# Vacancy self-diffusion in silicon: the prefactor from atomic jumps

## Problem

I want the vacancy part of the tracer diffusivity of silicon between 1200 K and 1600 K, in the form $D=D_0\exp(-Q/k_BT)$. The tracer is a silicon isotope, and I give it the same jump rate as the host atoms.

Data:

- Debye temperature $\theta$ = 645 K (compiled value, Råsander 2015). I set the attempt frequency to $\nu_0=k_B\theta/h$, which is a model choice.
- Assumed cubic cell edge $a$ = 0.54 nm.
- Assumed vacancy formation enthalpy $H_f$ = 4.0 eV and formation entropy $S_f$ = 5 $k_B$.
- Assumed migration enthalpy $H_m$ = 0.5 eV and migration entropy $S_m$ = 1 $k_B$.
- Anneal time $t_a$ = 36000 s at 1400 K.

Tasks:

1. Derive $D_0$ and $Q$, including the correlation factor $f$.
2. Evaluate $D_0$, and $D$ at 1200, 1400 and 1600 K.
3. For the anneal, find the mean number of jumps per tracer atom and the rms displacement along one axis.

My premises are these. Vacancies are dilute, in equilibrium and of one kind. They move by nearest-neighbour exchange, with the same rate for all four neighbours. The cell edge, enthalpies, entropies and $\nu_0$ do not depend on temperature. $S_f$ excludes the entropy of placing vacancies on sites.

## Solution

### How often a tracer atom jumps

Let $c$ be the fraction of vacant sites. Per site, the part of the free energy that depends on $c$ is

$$g(c)=c\,(H_f-TS_f)+k_BT\,[c\ln c+(1-c)\ln(1-c)].$$

Setting $dg/dc=0$ gives $c/(1-c)=\exp[-(H_f-TS_f)/k_BT]$. For $c\ll1$,

$$c=e^{S_f/k_B}\,e^{-H_f/k_BT}.$$

An atom beside a vacancy jumps into it at the transition-state rate

$$w=\nu_0\,e^{S_m/k_B}\,e^{-H_m/k_BT}.$$

Each of the tracer's four neighbour sites is vacant with probability $c$, so its total jump rate is $\Gamma=4cw$.

### How far it gets

The bonds from one site are $\frac a4(1,1,1)$, $\frac a4(1,-1,-1)$, $\frac a4(-1,1,-1)$ and $\frac a4(-1,-1,1)$. The bonds from the other sublattice are their negatives. The jump length therefore satisfies

$$d^2=\frac{3a^2}{16},$$

and two different bonds from one site have cosine $-1/3$.

Successive tracer jumps are correlated, because after a jump the vacancy sits right behind the tracer. The surroundings then have threefold symmetry about the last jump direction $\mathbf u$, so the mean of the next unit jump vector is $t\,\mathbf u$ with some number $t$. Repeating this step gives $\langle\mathbf u_i\cdot\mathbf u_{i+m}\rangle=t^m$. Over many jumps $n$,

$$\langle R^2\rangle=n\,d^2 f,\qquad f=1+2\sum_{m=1}^{\infty}t^m=\frac{1+t}{1-t}.$$

### Finding $t$

I put the tracer at site O and the vacancy at its neighbour 1, so the last tracer jump pointed from 1 to O. Let $P_i$ be the probability that this vacancy next exchanges with the tracer from neighbour $i$. By symmetry $P_2=P_3=P_4$. An exchange from site 1 has cosine $-1$ with the last jump, and one from each other neighbour has cosine $+1/3$:

$$t=-P_1+3\cdot\tfrac13P_2=-(P_1-P_2).$$

If the vacancy never returns, an independent vacancy causes the next jump and contributes zero on average.

Let $G_i$ be the mean number of stays of the vacancy at site $i$ before it exchanges with the tracer. Each stay ends in that exchange with probability 1/4, so $P_i=G_i/4$.

I get the difference $G_1-G_2$ from a free walk, one that does not stop at O. I subtract the mean stays for a start at 2 from those for a start at 1. The mirror plane through O, 3 and 4 swaps sites 1 and 2, so this difference is odd under the mirror and vanishes at O. Stopping the walk at O then leaves the difference unchanged:

$$G_1-G_2=g_0-g_2.$$

Here $g_0$, $g_1$ and $g_2$ are the mean stays of a free walk at its starting site, at a first neighbour and at a second neighbour. They are finite because this three-dimensional walk is transient (Pólya's theorem). Counting arrivals at the starting site and at a first neighbour gives

$$g_0=1+g_1,\qquad g_1=\tfrac14\,(g_0+3g_2).$$

Eliminating $g_1$ leaves $g_0-g_2=4/3$. Hence $P_1-P_2=1/3$, $t=-1/3$ and

$$f=\frac{1-1/3}{1+1/3}=\frac12 .$$

### The diffusivity

In a cubic crystal $D=\langle R^2\rangle/6\tau$ for a long time $\tau$, with $n=\Gamma\tau$. Therefore

$$D=\frac{f\,\Gamma d^2}{6}=\frac12\cdot\frac{4cw}{6}\cdot\frac{3a^2}{16}=\frac{a^2}{16}\,c\,w .$$

Inserting $c$ and $w$ gives the Arrhenius law:

$$\boxed{D=D_0\,e^{-(H_f+H_m)/k_BT},\qquad D_0=\frac{a^2\nu_0}{16}\,e^{(S_f+S_m)/k_B}}$$

So $Q=H_f+H_m$. The units are right: $a^2\nu_0$ is an area per time, and the exponentials are pure numbers.

### Numbers

The attempt frequency is $\nu_0=k_B\theta/h$ = 1.34 × 10¹³ s⁻¹.

The geometric part of the prefactor is $a^2\nu_0/16$ = 0.00245 cm²/s.

The entropy factor is $e^{(S_f+S_m)/k_B}$ = 403.

Their product is **$D_0$ = 0.988 cm²/s**, and the activation enthalpy is **$Q$ = 4.50 eV**.

At 1400 K, $k_BT$ = 0.121 eV and $Q/k_BT$ = 37.3. The same steps at each temperature give:

| $T$ (K) | $c$ | $w$ (s⁻¹) | $D$ (cm²/s) |
|---|---|---|---|
| 1200 | 2.36 × 10⁻¹⁵ | 2.90 × 10¹¹ | 1.25 × 10⁻¹⁹ |
| 1400 | 5.92 × 10⁻¹³ | 5.79 × 10¹¹ | 6.25 × 10⁻¹⁷ |
| 1600 | 3.73 × 10⁻¹¹ | 9.72 × 10¹¹ | 6.61 × 10⁻¹⁵ |

The largest $c$ in the table is the one at 1600 K. Replacing $c/(1-c)$ by $c$ changes the equation by a relative amount $c$, so the dilute form is consistent with these data.

### The anneal

At 1400 K a tracer atom jumps at the mean rate $\Gamma=4cw$ = 1.37 s⁻¹. In 36000 s it makes on average $n=\Gamma t_a$ = **4.93 × 10⁴ jumps**, each of length $d=\sqrt3\,a/4$ = 0.234 nm.

The rms displacement along one axis is

$$x_{\rm rms}=\sqrt{2Dt_a}=d\sqrt{\frac{fn}{3}},$$

which gives **21.2 nm**. With $f=1$ in place of $1/2$, the same jumps would give 30.0 nm, larger by a factor $\sqrt2$.

These diffusivities and lengths belong to the model with the assumed cell edge, enthalpies and entropies. A change of $S_f+S_m$ by $k_B$ multiplies $D_0$ and every $D$ in the table by $e$, while $Q$ stays the same.

The plot below shows $D$ on a logarithmic scale against $1/T$ between 1200 and 1600 K for three values of $S_f+S_m$, with $a$ = 0.54 nm, $\theta$ = 645 K and $Q$ = 4.50 eV held fixed. The lines are straight and parallel: the entropy shifts them up or down, while their common slope is set by $Q$.

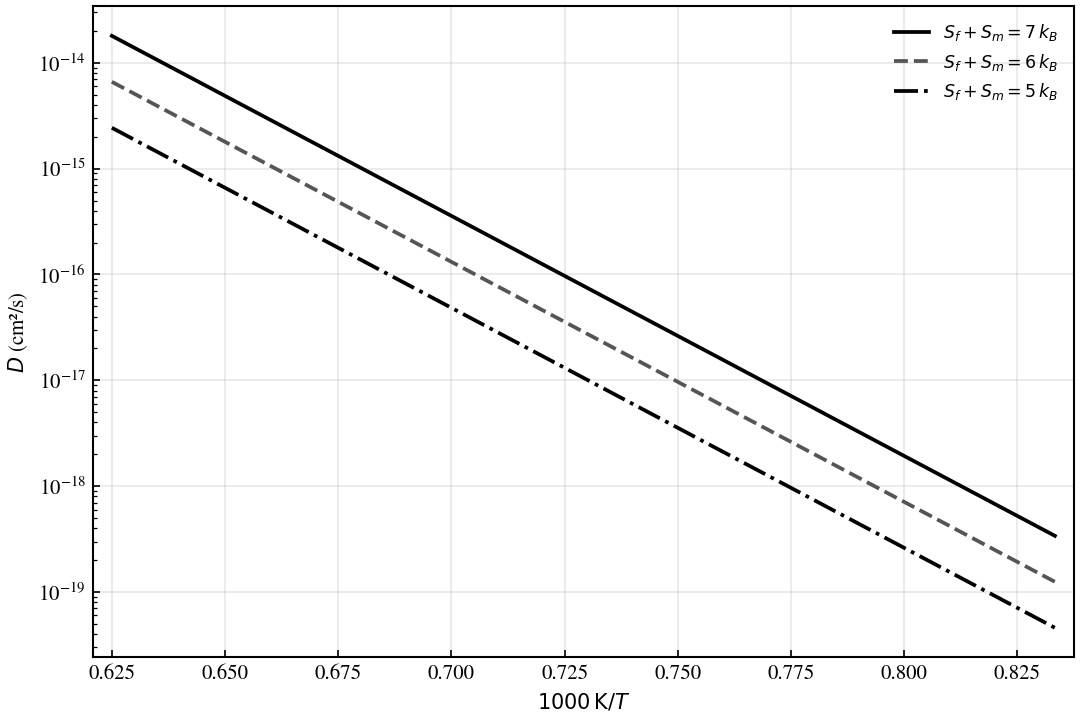

